Continuous class B/J impedance family

A transistor that conducts a half-sine current can work into a one-parameter family of loads with the same output power and efficiency. With R_opt = 2V_dc/I_p and a real parameter b, |b| ≤ 1, the family is

Z₁ = R_opt (1 − jb),  Z₂ = jb (3π/8) R_opt,  Z_n = 0 for n ≥ 3.

The output power is V_dc I_p/4 and the drain efficiency is π/4 for every member. Two derivations follow, then a numerical model for a GaN-on-silicon amplifier.

Conventions and shared premises

The phase is θ = ωt, with ω the angular frequency of the fundamental. The drain current i flows into the transistor and has peak value I_p:

i(θ) = I_p cos θ for |θ| ≤ π/2, and i = 0 for the rest of the period from −π to π.

The drain voltage v has the mean V_dc, set by a lossless supply feed. The transistor is a current generator whose current does not depend on v as long as v ≥ 0; the knee voltage is taken as zero. Input drive power is not counted in the efficiency.

A harmonic is written as Re(X_n e^{jnθ}), with X_n its peak phasor. Thus cos nθ has the phasor 1 and sin nθ has the phasor −j. Since i flows into the transistor, the current into the load is −i at each harmonic, and

Z_n = −V_n/I_n.

Z_n is the impedance seen by the current generator. The drain capacitance and the package therefore count as parts of the load.

Derivation 1: Fourier analysis of a given voltage

This route starts from the waveform

v(θ) = V_dc (1 − cos θ)(1 − b sin θ).

The first factor is never negative. The second is non-negative at all phases exactly when |b| ≤ 1, so this is the condition for v ≥ 0.

Step 1. Multiply out and use sin θ cos θ = ½ sin 2θ:

v = V_dc [1 − cos θ − b sin θ + (b/2) sin 2θ].

The mean is V_dc, as required. The phasors are

V₁ = −V_dc (1 − jb),  V₂ = −jb V_dc/2,

and V_n = 0 for n ≥ 3.

Step 2. Find the current harmonics. The current is even in θ, so its phasors are real. The mean and the fundamental are

I₀ = (1/2π) ∫ I_p cos θ dθ = I_p/π,
I₁ = (1/π) ∫ I_p cos² θ dθ = I_p/2,

with both integrals from −π/2 to π/2. For n ≥ 2, the product rule for cosines gives

I_n = (I_p/π) cos(nπ/2) [1/(n + 1) − 1/(n − 1)]
  = 2I_p cos(nπ/2) / [π(1 − n²)].

Hence I₂ = 2I_p/(3π). The odd harmonics from the third upward vanish, while the even ones do not.

Step 3. Divide voltage by current and change the sign:

Z₁ = V_dc (1 − jb)/(I_p/2) = R_opt (1 − jb),

Z₂ = (jb V_dc/2)/(2I_p/(3π)) = jb · 3πV_dc/(4I_p) = jb (3π/8) R_opt.

For even n ≥ 4 there is current but no voltage, so Z_n = 0. For odd n ≥ 3 there is neither, and a short circuit is compatible with the waveforms.

Step 4. Find the power. The load at the fundamental receives

P₁ = ½ I₁² Re Z₁ = ½ (I_p²/4) R_opt = V_dc I_p/4.

The supply delivers P_dc = V_dc I₀ = V_dc I_p/π. The efficiency is P₁/P_dc = π/4, or 78.5 percent. The parameter b has dropped out of both results. Z₂ is purely reactive and absorbs no average power.

Derivation 2: from the loads to the voltage

This route does not start from a voltage waveform. It asks which loads give the greatest fundamental power at fixed V_dc and I_p, if Z₂ is lossless, all higher harmonics are shorted and v ≥ 0. Write

Z₁ = R₁ + jX₁,  Z₂ = jX₂.

Step 1. Find the current harmonics from symmetry and from a differential equation. Shifting the current by half a period gives

i(θ) − i(θ + π) = I_p cos θ.

The subtraction cancels even harmonics and doubles odd ones. Hence I₁ = I_p/2, and all higher odd harmonics are zero.

For the even harmonics, consider i″ + i, where the prime means d/dθ. This sum is zero inside each smooth piece of the waveform. At θ = −π/2 and θ = π/2 the slope jumps by +I_p, so within one period

i″ + i = I_p [δ(θ + π/2) + δ(θ − π/2)].

The mean of the right side is I_p/π, and its cosine coefficient for n ≥ 1 is (2I_p/π) cos(nπ/2). On the left side the mean is I₀ and the coefficient is (1 − n²)I_n. Therefore I₀ = I_p/π and, at n = 2, −3I₂ = −2I_p/π, which gives I₂ = 2I_p/(3π).

Step 2. Build the voltage from V_n = −Z_n I_n:

v = V_dc − (I_p/2)(R₁ cos θ − X₁ sin θ) + (2I_p/(3π)) X₂ sin 2θ.

Step 3. Maximise the power. At θ = 0 both reactive terms vanish, so v(0) = V_dc − R₁I_p/2. The condition v(0) ≥ 0 gives R₁ ≤ 2V_dc/I_p = R_opt. The fundamental power is ½ I₁² R₁ = R₁I_p²/8, so it cannot exceed V_dc I_p/4. This bound requires R₁ = R_opt, and then v(0) = 0.

Step 4. Use the contact with zero. Define b = −X₁/R_opt and q = 4X₂/(3πR_opt). The voltage becomes

v = V_dc [1 − cos θ − b sin θ + q sin 2θ].

A smooth voltage that is never negative and equals zero at θ = 0 has a minimum there. Its slope must vanish:

v′(0) = V_dc (−b + 2q) = 0, so q = b/2.

This fixes the second-harmonic reactance:

X₁ = −bR_opt,  X₂ = (3π/8) b R_opt.

Step 5. Find the range of b. With q = b/2 the voltage factors into

v = V_dc (1 − cos θ)(1 − b sin θ).

At θ = π/2 and θ = −π/2 it equals V_dc(1 − b) and V_dc(1 + b). Both are non-negative only if |b| ≤ 1. Conversely, |b| ≤ 1 makes both factors non-negative at every phase. The power bound is therefore reached by every member of the family, and by no other loads that satisfy the premises.

Step 6. Find the efficiency from the heat in the transistor. The mean of v·i is the dissipated power. Since i is even, the sine terms of v contribute nothing:

P_diss = V_dc (mean of i − mean of i cos θ)
   = V_dc (I_p/π − I_p/4).

Here the mean of i cos θ is I₁/2 = I_p/4. Subtracting P_diss from the supplied power V_dc I_p/π leaves V_dc I_p/4. The lossless harmonic terminations take none of it, so all of it reaches the fundamental load. The efficiency is again π/4.

A model amplifier for 3.3 to 3.8 GHz

Take a model transistor for a GaN-on-silicon amplifier with a supply of 28 V and an assumed peak current of 1.6 A. Then R_opt = 35.0 Ω and the output power is 11.2 W.

Assume that the load network acts at the second harmonic as a single capacitance C and shorts all higher harmonics. Its second-harmonic impedance is −j/(2ωC). Equating this to jb(3π/8)R_opt gives

b = −4/(3πωR_opt C).

Choose b = −1 at the lower band edge, the class J point in the present sign convention. This requires C = 0.585 pF. Since b varies as 1/ω, its magnitude falls as the frequency rises, and the whole band stays within |b| ≤ 1. The required loads at the two edges are:

At 3.3 GHz: b = −1
Z₁ = 35.0 + j 35.0 Ω
Z₂ = −j 41.2 Ω

At 3.8 GHz: b = −0.868
Z₁ = 35.0 + j 30.4 Ω
Z₂ = −j 35.8 Ω

If the fundamental load follows Z₁ = R_opt(1 − jb) between these edges, the model keeps its power and its efficiency of π/4 throughout the band.

The peak voltage does depend on b. For b = −1, put s = sin θ, c = −cos θ and σ = s + c. Since s² + c² = 1,

v/V_dc = (1 + c)(1 + s) = (1 + σ)²/2.

The largest value of σ is √2, reached at θ = 3π/4. The peak is therefore V_dc(1 + √2)²/2, which is 81.6 V in the model. At b = 0 the peak is 2V_dc, or 56.0 V. The transistor must withstand the higher peak at the lower band edge.

The voltage peak grows and moves to an earlier phase as b goes from 0 to −1, while every curve still touches zero at θ = 0. The curves show the drain voltage v over one period for three values of b, with V_dc held at 28 V. At b = −1 the voltage also touches zero at θ = −π/2, the limit of the permitted range.

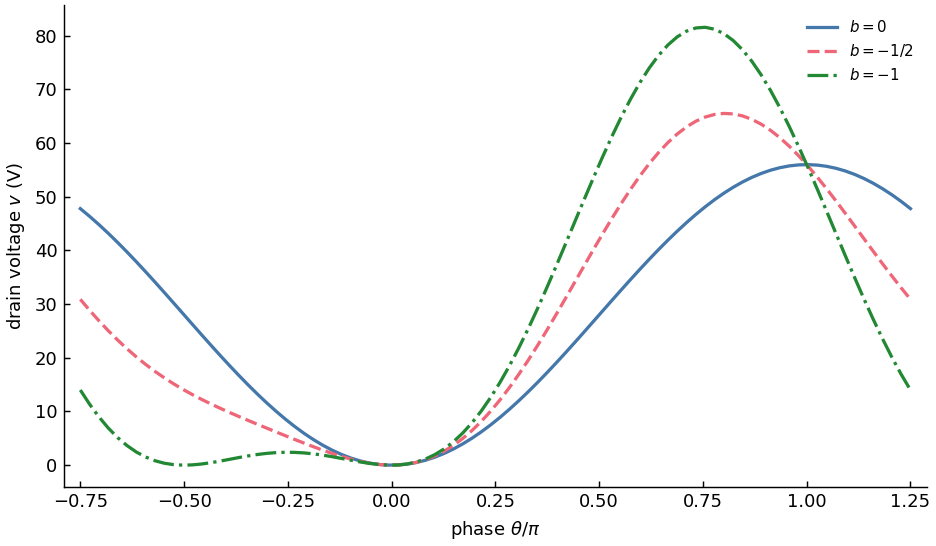

What each route assumes

Both routes assume periodic operation, a half-sine current unaffected by the drain voltage, zero knee voltage and a lossless supply feed.

Derivation 1 also assumes the voltage waveform. The loads, including the short circuits at the higher even harmonics, follow from it. It proves that the stated loads support this waveform with constant power and efficiency, but it does not exclude other loads of equal performance.

Derivation 2 instead assumes a lossless second-harmonic load, shorted higher harmonics, a non-negative voltage and the greatest fundamental power. The waveform follows from these conditions. Within them, it proves that the family is complete.